\section*{Line density and Burgers vector from surface stress noise}

\subsection*{Statement}

Parallel edge misfit lines lie at depth $h$ below the free surface of a uniform, isotropic, linearly elastic half-space with shear modulus $G$ and Poisson ratio $\nu$. Their Burgers vectors are equal, of magnitude $b$, parallel to the surface and normal to the lines. The line positions form a Poisson process with linear density $n$. The extra half-planes lie on the substrate side, tension is positive, and $\sigma$ is the in-plane stress normal to the lines that the array adds at the surface. With
\begin{equation}
K=\frac{Gb}{1-\nu},
\end{equation}
the mean and the rms fluctuation of $\sigma$ are
\begin{equation}
\langle\sigma\rangle=2nK,\qquad
\sigma_{\mathrm{rms}}=K\sqrt{\frac{n}{\pi h}} .
\label{forward}
\end{equation}
At fixed $n$ and $K$ the fluctuation falls as $h^{-1/2}$, while the mean does not depend on $h$.

A measured mean $m$ and standard deviation $s$ therefore give both unknowns:
\begin{equation}
n=\frac{m^2}{4\pi h s^2},\qquad
K=\frac{2\pi h s^2}{m},\qquad
b=\frac{(1-\nu)K}{G}.
\label{inverse}
\end{equation}

Let $m$ and $s^2$ be the sample mean and unbiased sample variance of $N$ independent point readings without instrument noise, and let $h$ carry an independent standard uncertainty $u_h$. To first order in the errors,
\begin{equation}
\begin{aligned}
\operatorname{Var}(\ln n)=\operatorname{Var}(\ln K)
&=\frac{2}{N-1}+\frac{s^2}{2Nm^2}+\frac{u_h^2}{h^2},\\
\operatorname{Cov}(\ln n,\ln K)&=-\frac{2}{N-1}-\frac{u_h^2}{h^2}.
\end{aligned}
\label{errors}
\end{equation}

\subsection*{Problem}

A model SiGe film of thickness 100 nm, with standard uncertainty 1 nm, has one set of parallel misfit lines at its lower interface. Film and substrate share the assumed constants $G=$ 60 GPa and $\nu=$ 0.25. The stress of the unrelaxed film has been subtracted from each reading. The following data are made for the exercise and rounded to the last digit shown.

\begin{center}
\begin{tabular}{ll}
Number of independent point readings, $N$ & 10000\\
Sample mean, $m$ & 61.8 MPa\\
Sample standard deviation, $s$ & 54.6 MPa
\end{tabular}
\end{center}

Find $n$ and $b$, with their standard uncertainties.

\subsection*{Solution}

The data give $s^2/m^2=$ 0.781. Equation (\ref{inverse}) then yields
\begin{itemize}
\item $n=$ 1.019 lines per micrometre, with standard uncertainty 0.019 per micrometre;
\item $K=$ 30.3 N/m;
\item $b=$ 0.379 nm, with standard uncertainty 0.007 nm at fixed $G$ and $\nu$.
\end{itemize}

The relative standard uncertainty from (\ref{errors}) is 1.8 per cent for both $n$ and $b$. Their errors are anticorrelated, with coefficient −0.88. The product $nb=(1-\nu)m/(2G)$ contains neither $s$ nor $h$, and its relative standard uncertainty is $s/(m\sqrt N)$, or 0.88 per cent. The data thus fix the product more closely than either factor.

Which line density and Burgers vector reproduce both the measured mean and the measured fluctuation? The plot shows the $b$ that (\ref{forward}) requires at each $n$, once for $m=$ 61.8 MPa and once for $s=$ 54.6 MPa, with $h=$ 100 nm, $G=$ 60 GPa and $\nu=$ 0.25 held fixed. The curve from the mean, along which $nb$ is constant, falls more steeply than the curve from the standard deviation, and the two cross at $n=$ 1.019 per micrometre and $b=$ 0.379 nm.

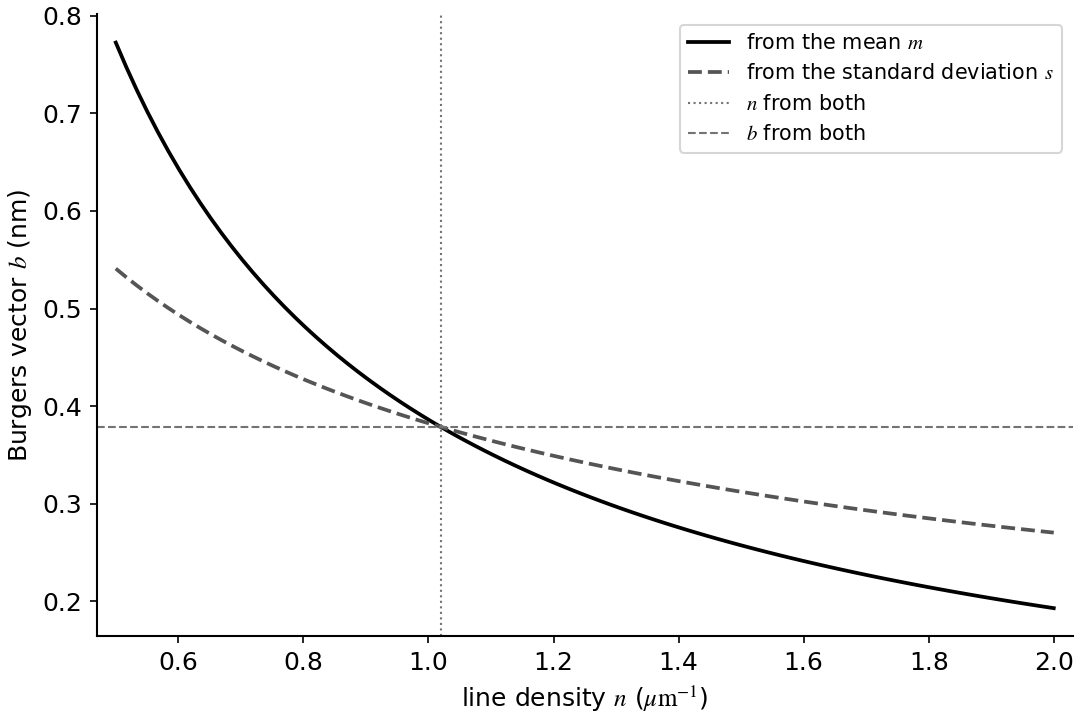

Rounding shifts $m$ and $s$ by at most $r=$ 0.05 MPa each. To first order this changes $n$ by a fraction of at most $2r(1/m+1/s)$, or 0.34 per cent, and $b$ by at most $r(1/m+2/s)$, or 0.26 per cent. Both bounds lie below the standard uncertainty. The value of $b$ rests on the assumed elastic constants; the value of $n$ does not, because $K$ cancels from $m/s$.

\subsection*{Proof of the single-line stress}

Put one line at the origin, with $x$ along the surface and $y$ towards it, so that the material fills $y<h$. Let $r_1^2=x^2+y^2$, $r_2^2=x^2+(2h-y)^2$ and $D=K/(2\pi)$. With the convention $\sigma_{xx}=\partial_y^2\phi$, $\sigma_{yy}=\partial_x^2\phi$, $\sigma_{xy}=-\partial_x\partial_y\phi$, take the Airy function
\begin{equation}
\phi=Dy\ln\frac{r_1}{r_2}
+2Dh\,\frac{(h-y)(2h-y)}{r_2^2}.
\label{airy}
\end{equation}
The term $Dy\ln r_1$ is the plane-strain Airy function of the edge dislocation in an infinite body. The remaining terms are regular in $y<h$. Each part of $\phi$ is a harmonic function multiplied by a linear function of $y$, so $\phi$ is biharmonic away from the line.

At $y=h$ one has $r_1=r_2$, hence $\phi=0$ for every $x$ and $\sigma_{yy}=0$. There also
\begin{equation}
\partial_y\phi=\frac{2Dh^2}{x^2+h^2}-\frac{2Dh^2}{x^2+h^2}=0,
\end{equation}
so $\sigma_{xy}=0$. The surface is free of traction. The second derivative gives the surface stress of one line,
\begin{equation}
\begin{aligned}
f(x)=\partial_y^2\phi\big|_{y=h}
&=\frac{4Dh}{x^2+h^2}+\frac{4Dh(x^2-h^2)}{(x^2+h^2)^2}\\
&=\frac{4K}{\pi}\,\frac{h x^2}{(x^2+h^2)^2}.
\end{aligned}
\label{kernel}
\end{equation}

\subsection*{Proof of the mean and rms}

By linearity, $\sigma=\sum_i f(x-x_i)$. For lines in an interval of length $L$, the Poisson distribution of their number and the uniform distribution of each position give, as $L\to\infty$,
\begin{equation}
\ln\langle e^{i\theta\sigma}\rangle
=n\int_{-\infty}^{\infty}\left(e^{i\theta f(x)}-1\right)dx .
\end{equation}
The integral converges because $f$ falls as $x^{-2}$. Expansion in $\theta$ gives the cumulants $\kappa_j=n\int f^j\,dx$. With $x=ht$,
\begin{equation}
\kappa_j=nh\left(\frac{4K}{\pi h}\right)^{j}
\int_{-\infty}^{\infty}\frac{t^{2j}}{(1+t^2)^{2j}}\,dt .
\end{equation}
The integrals for $j=1,2,3,4$ are $\pi/2$, $\pi/16$, $3\pi/256$ and $5\pi/2048$, so
\begin{equation}
\begin{aligned}
\kappa_1&=2nK, & \kappa_2&=\frac{nK^2}{\pi h},\\
\kappa_3&=\frac{3nK^3}{4\pi^2h^2}, & \kappa_4&=\frac{5nK^4}{8\pi^3h^3}.
\end{aligned}
\label{cumulants}
\end{equation}
The first two are (\ref{forward}). Setting $m=\kappa_1$ and $s^2=\kappa_2$ and solving for $n$ and $K$ gives (\ref{inverse}).

\subsection*{Proof of the error formulas}

Write $v=s^2$. For independent readings with finite fourth cumulant, the sampling identities are
\begin{equation}
\begin{aligned}
\operatorname{Var}(m)&=\frac{\kappa_2}{N},\qquad
\operatorname{Cov}(m,v)=\frac{\kappa_3}{N},\\
\operatorname{Var}(v)&=\frac{\kappa_4}{N}+\frac{2\kappa_2^2}{N-1}.
\end{aligned}
\end{equation}
Let $a=\kappa_2/\kappa_1^2=1/(4\pi nh)$. From (\ref{cumulants}), $\kappa_3/(\kappa_1\kappa_2)=3a/2$ and $\kappa_4/\kappa_2^2=5a/2$. The relative errors $\delta_m=\delta m/m$ and $\delta_v=\delta v/v$ thus have
\begin{equation}
\begin{aligned}
\operatorname{Var}(\delta_m)&=\frac{a}{N},\qquad
\operatorname{Cov}(\delta_m,\delta_v)=\frac{3a}{2N},\\
\operatorname{Var}(\delta_v)&=\frac{5a}{2N}+\frac{2}{N-1}.
\end{aligned}
\end{equation}
Differentiating the logarithms of (\ref{inverse}) gives
\begin{equation}
\delta\ln n=2\delta_m-\delta_v-\frac{\delta h}{h},\qquad
\delta\ln K=\delta_v-\delta_m+\frac{\delta h}{h}.
\end{equation}
The sampling part of $\operatorname{Var}(\ln n)$ is
\begin{equation}
\frac{4a}{N}+\frac{5a}{2N}+\frac{2}{N-1}-\frac{6a}{N}
=\frac{2}{N-1}+\frac{a}{2N}.
\end{equation}
For $\ln K$ the terms in $a$ are $a+5a/2-3a=a/2$, which gives the same variance. In the covariance they are $-2a-5a/2+9a/2=0$, which leaves $-2/(N-1)$. Adding the independent depth error and replacing $a$ by its estimate $s^2/m^2$ gives (\ref{errors}). The rounding bounds follow from the same differentials with $\delta_v=2\,\delta s/s$ and the magnitudes of the terms added.